A time-reversal-symmetric two-band Thouless pump started suddenly from its static ground state misses the quantised charge per cycle, averaged over many cycles, by a term of order (ħω/gap)². Started with the analytic ramp (5), whose duration is of order 1/ω, it misses it by an exponentially small amount.

**Premises**

Non-interacting spinless fermions fill the lower of two bands of an infinite, isolated chain. With the wave number k in inverse cell lengths and σ the Pauli matrices, the Bloch Hamiltonian is

H = d(k,φ)·σ,  φ = ωt,  ω > 0.

Write E = |d| and n = d/E, so that the eigenstates |±⟩ have energies E± = ±E. A prime denotes ∂/∂φ, ⟨…⟩_φ is the average over a cycle, Ē = ⟨E⟩_φ and λ = ħω/2. Integrals over k and φ run from 0 to 2π. Assume:

(a) d is real-analytic and 2π-periodic in k and φ, and the smallest gap E_g, the minimum of 2E over k and φ, is positive.

(b) The stationary points of Ē(k) are non-degenerate.

(c) At each φ the chain is time-reversal symmetric: H(−k,φ) = H(k,φ)*.

The pumped charge Q is the number of particles carried towards increasing cell index in N cycles, divided by N, in the limit N → ∞ at fixed ω. Expansions in ω are taken afterwards. A quantity is called exponentially small if, for small ω, it has a bound of the Landau–Zener form const × exp(−ω_c/ω) with ω_c > 0. Taking a square root or multiplying by a power of ω preserves this property.

Define

F(k) = ½ ∫ n·(n′ × ∂ₖn) dφ,  C = (1/2π) ∫ F dk.  (1)

The integer C is the degree of the map n from the (φ,k) torus to the unit sphere. It is the Chern number of the lower band in the sign convention used here.

**Statement**

1. Let the drive start suddenly at t = 0 from the ground state of H(k,0). Each k is then excited to the upper Floquet band, constructed in Step 1, with probability

p = λ²p₂ + λ³p₃ + O(λ⁴),
p₂ = |n′|²/(4E²),  p₃ = n·(n′ × n″)/(2E³),  (2)

all evaluated at φ = 0. The leading term equals

λ²p₂ = ħ² |⟨+|∂ₜ−⟩|²/(E₊ − E₋)².  (3)

2. After this start the pumped charge is

Q = C − κ (ħω/E_g)² + O(ω⁴),
κ = (E_g/2)² ∫ (p₂F/π − p₃ ∂ₖĒ) dk.  (4)

The number κ is unchanged when d is multiplied by a positive constant. Without premise (c), Q also contains the term λ ∫ p₂ ∂ₖĒ dk, linear in ω, and the remainder is O(ω³).

3. Let the drive instead start from the ground state at t = −∞ and follow

φ(t) = ln(1 + exp ωt),  (5)

so that its frequency rises smoothly from 0 to ω. Then Q − C is exponentially small.

**Proof**

Step 1. The Floquet bands.

The Bloch vector s, the expectation value of σ, obeys (ħ/2) ds/dt = d × s, that is

λs′ = d × s.

Seek a periodic solution of unit length, m = n + λm₁ + λ²m₂ + …. Equal powers of λ give d × mⱼ₊₁ = mⱼ′, with m₀ = n. This fixes the part of mⱼ₊₁ perpendicular to n as mⱼ′ × n/E, and the unit length fixes the parallel part.

The recursion is solvable if n·mⱼ′ = 0. The sum through order j satisfies λm′ − d × m = λʲ⁺¹mⱼ′ and |m|² = 1 + O(λʲ⁺¹). The scalar product of the first relation with m therefore gives this condition at order λʲ⁺¹. With ⊥ marking the part perpendicular to n, the first two terms are

m₁ = n′ × n/E,
m₂ = −n″⊥/E² + E′n′/E³ − ½|m₁|² n.  (6)

For a gapped Hamiltonian analytic in a strip about the real axes, Nenciu's exponential adiabatic theorem bounds mⱼ by Kʲ j! in a narrower strip, with a constant K. Cut the series at j ≈ 1/(Kλ), normalise the sum, and call the result m from now on. By Stirling's formula the residual r = λm′ − d × m and its k derivative are exponentially small.

Introduce the comparison field

d̃ = (d·m) m + λ m × m′ = d + m × r.  (7)

It satisfies d̃ × m = λm′. The states with Bloch vectors +m and −m are thus Floquet states of d̃·σ, a Hamiltonian exponentially close to H. They form the upper and the lower Floquet band.

Step 2. Charge carried by a Floquet band.

The velocity operator is ∂ₖH/ħ, and the states have density dk/2π per cell. In the comparison chain the state ±m therefore contributes ±W dk/2π per cycle, where

W(k) = (1/2λ) ∫ m·∂ₖd̃ dφ.

Write m·∂ₖd̃ = ∂ₖ(m·d̃) − d̃·∂ₖm, insert (7) and use m·∂ₖm = 0:

W = (π/λ) ∂ₖ⟨d·m⟩_φ − ½ ∫ m·(m′ × ∂ₖm) dφ.  (8)

The first term integrates to zero over k. The second gives the degree of m, which equals that of n for small λ, because m then deforms continuously into n. Hence

−(1/2π) ∫ W dk = C,  (9)

and the filled lower Floquet band of the comparison chain pumps the integer C. Since m₁ is perpendicular to n, d·m = E + O(λ²), and (8) also gives

W = (π/λ) ∂ₖĒ − F + O(λ).  (10)

Step 3. The long-time mean.

For the propagator U at given k, the Schrödinger equation gives ∂ₜ(iU†∂ₖU) = U†(∂ₖH)U/ħ. With U taken after one period, G = iU†∂ₖU is thus the operator of the charge carried in the first cycle, and cycle j + 1 contributes U⁻ʲGUʲ. In the eigenbasis of U the off-diagonal elements acquire phase factors whose mean over j vanishes when the two eigenvalues differ. The long-time mean keeps the diagonal part of G.

The comparison chain has Ũ = cos θ − i sin θ m·σ, where m is taken at φ = 0 and exp(∓iθ) are the phase factors gained by the states ±m in a cycle. Differentiation gives

G̃ = (∂ₖθ) m·σ + sin θ (cos θ ∂ₖm − sin θ m × ∂ₖm)·σ.  (11)

The first term is the diagonal part, so ∂ₖθ = W. A state with weight p in the upper Floquet band carries on average pW − (1 − p)W. With (9),

Q = C + (1/π) ∫ pW dk.  (12)

Step 4. Return to the true chain.

By (7) and Duhamel's formula, U − Ũ and G − G̃ have an exponentially small bound η. The rotation axis of U then differs from m by an angle of order min(1, η/|sin θ|), which is at most √(η/|sin θ|). This estimate includes the resonances sin θ = 0.

The second term of (11) is of order |sin θ|, so the diagonal part of G changes by

O(η) + O(|W| √(η/|sin θ|)).

In the integral over k, substitute |W| dk = |dθ|. By (10) and premise (b), θ has a bounded number of monotonic stretches and varies by O(1/λ). The function 1/√|sin θ| is integrable, so the total change is O(√η/λ). Equation (12) therefore holds for the true chain up to an exponentially small error.

Step 5. Sudden start.

The initial Bloch vector is −n, and its weight in the state +m is

p = (1 − n·m)/2 = |m − n|²/4 = λ²|m₁|²/4 + λ³ m₁·m₂/2 + O(λ⁴).

From (6), |m₁|² = |n′|²/E² and m₁·m₂ = n·(n′ × n″)/E³. This proves (2).

Differentiating the eigenvalue equation gives

⟨+|∂ₜ−⟩ = ⟨+|∂ₜH|−⟩/(E₋ − E₊) = −(ω/2) ⟨+|n′·σ|−⟩.

Because n′ is perpendicular to n, the modulus is ω|n′|/2. With E₊ − E₋ = 2E this proves (3).

Inserting (2) and (10) into (12) yields

Q − C = λ ∫ p₂ ∂ₖĒ dk + λ² ∫ (p₃ ∂ₖĒ − p₂F/π) dk + O(λ³).  (13)

The third-order probability p₃ enters at second order because the distance travelled at the group velocity in one cycle grows as 1/ω.

Under premise (c), d(−k) is the mirror image of d(k) in the xz plane. A reflection reverses cross products, so the recursion makes mⱼ(−k) equal to (−1)ʲ times the mirror image of mⱼ(k). In p and in (8), k → −k thus has the same effect as λ → −λ. The integral in (12) is consequently even in λ, and the odd orders of (13) vanish. Since λ = (E_g/2)(ħω/E_g), this proves (4).

Step 6. Smooth start.

Repeat Step 1 with τ = ωt as the variable. Under (5) the Hamiltonian is gapped and analytic in a strip about the real τ axis, so the slow solution again has an exponentially small residual r. For τ → −∞ this solution tends to n and r decays as exp τ. For τ → +∞ it approaches the periodic m as exp(−τ).

The evolution of s is a rotation, so the distance between s and the negative of the slow solution is at most ∫ |r| dτ/λ. Up to a time τ₁ proportional to 1/ω this is exponentially small. After τ₁ the drive differs from the periodic one by O(exp(−τ)), which changes s by O(exp(−τ₁)/λ) in total, again an exponentially small amount. The weight p in (12) is then exponentially small, while W = O(1/λ). This proves statement 3.

**Illustration: an elliptical cycle in a polyacetylene-like chain**

Take a model chain with two sites per cell, hopping J + δ within a cell, hopping J − δ between cells, and site energies ±Δ:

d = (J + δ + (J − δ) cos k, (J − δ) sin k, Δ).

It satisfies (c) and is gapless at k = π when δ = Δ = 0. Encircle this point on the ellipse 2δ = A cos φ, Δ = B sin φ, with 0 < A ≤ B and A/2 < J. Then

E² = 4J² cos²(k/2) + A² sin²(k/2) cos²φ + B² sin²φ.

The minimum of E is E_g/2 = A, so (a) holds, and the cycle starts at this closest approach. The derivative

∂ₖĒ = −sin k ⟨(J² − δ²)/E⟩_φ

has simple zeros, so (b) holds.

At φ = 0 the vector d′ = (0, 0, B) is perpendicular to d, and d·(d′ × d″) = −JAB sin k. The triple products in (1) and (2) equal those of d divided by E³. With E₀ = E(k,0), equation (2) becomes

p₂ = B²/(4E₀⁴),  p₃ = −JAB sin k/(2E₀⁶).

For general φ,

d·(d′ × ∂ₖd) = (J − δ) B [A sin²(k/2) − J (1 + cos k) cos φ].

Terms odd in cos φ cancel in (1), leaving

F = πJAB ⟨[sin²(k/2) + cos²(k/2) cos²φ]/E³⟩_φ.

Assume the model parameters J = 2.5 eV, A = 0.1 eV and B = 0.4 eV, for which E_g = 0.200 eV. Numerical integration of (1) gives C = 1. The two parts of (4) are

A² ∫ (p₂F/π) dk = 3.229,  A² ∫ p₃ ∂ₖĒ dk = 0.291,

and their difference is κ = 2.938.

The plot below shows the two integrands and their difference, whose area is κ, for J = 2.5 eV, A = 0.1 eV and B = 0.4 eV. Most of the missing charge comes from wave numbers within about A/J = 0.04 of k = π, where the gap at the start is smallest. The term with p₂F peaks there, while the much smaller group-velocity term with p₃ vanishes at k = π and reduces the deficit on either side.

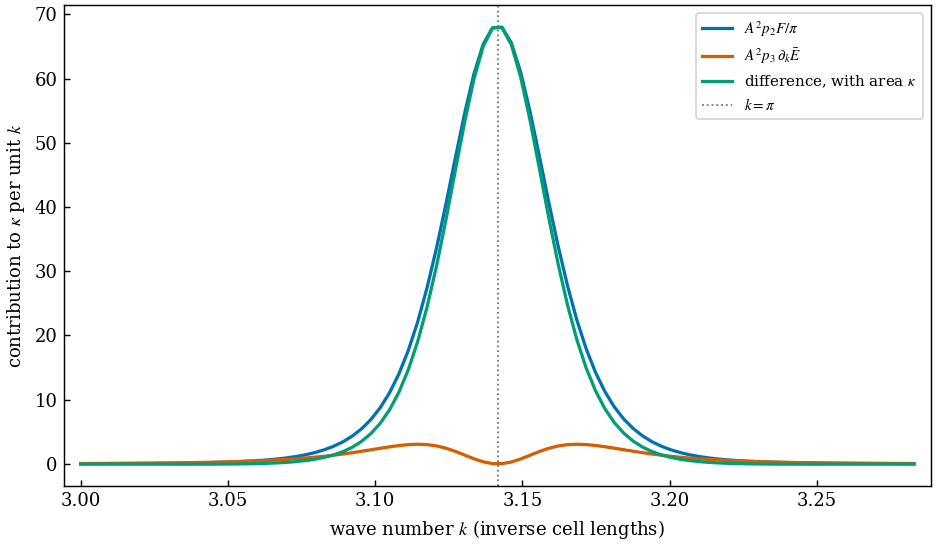

Drive the chain at ħω = 4 meV, so that the period is 1.03 ps and ħω/E_g = 0.020. After a sudden start the leading excitation probability is largest at k = π, where it equals (ħωB)²/E_g⁴ = 0.0016. To leading order the model's pumped charge falls short of the integer by

1 − Q = κ (ħω/E_g)² = 0.00118,

which is one particle in about 850 cycles.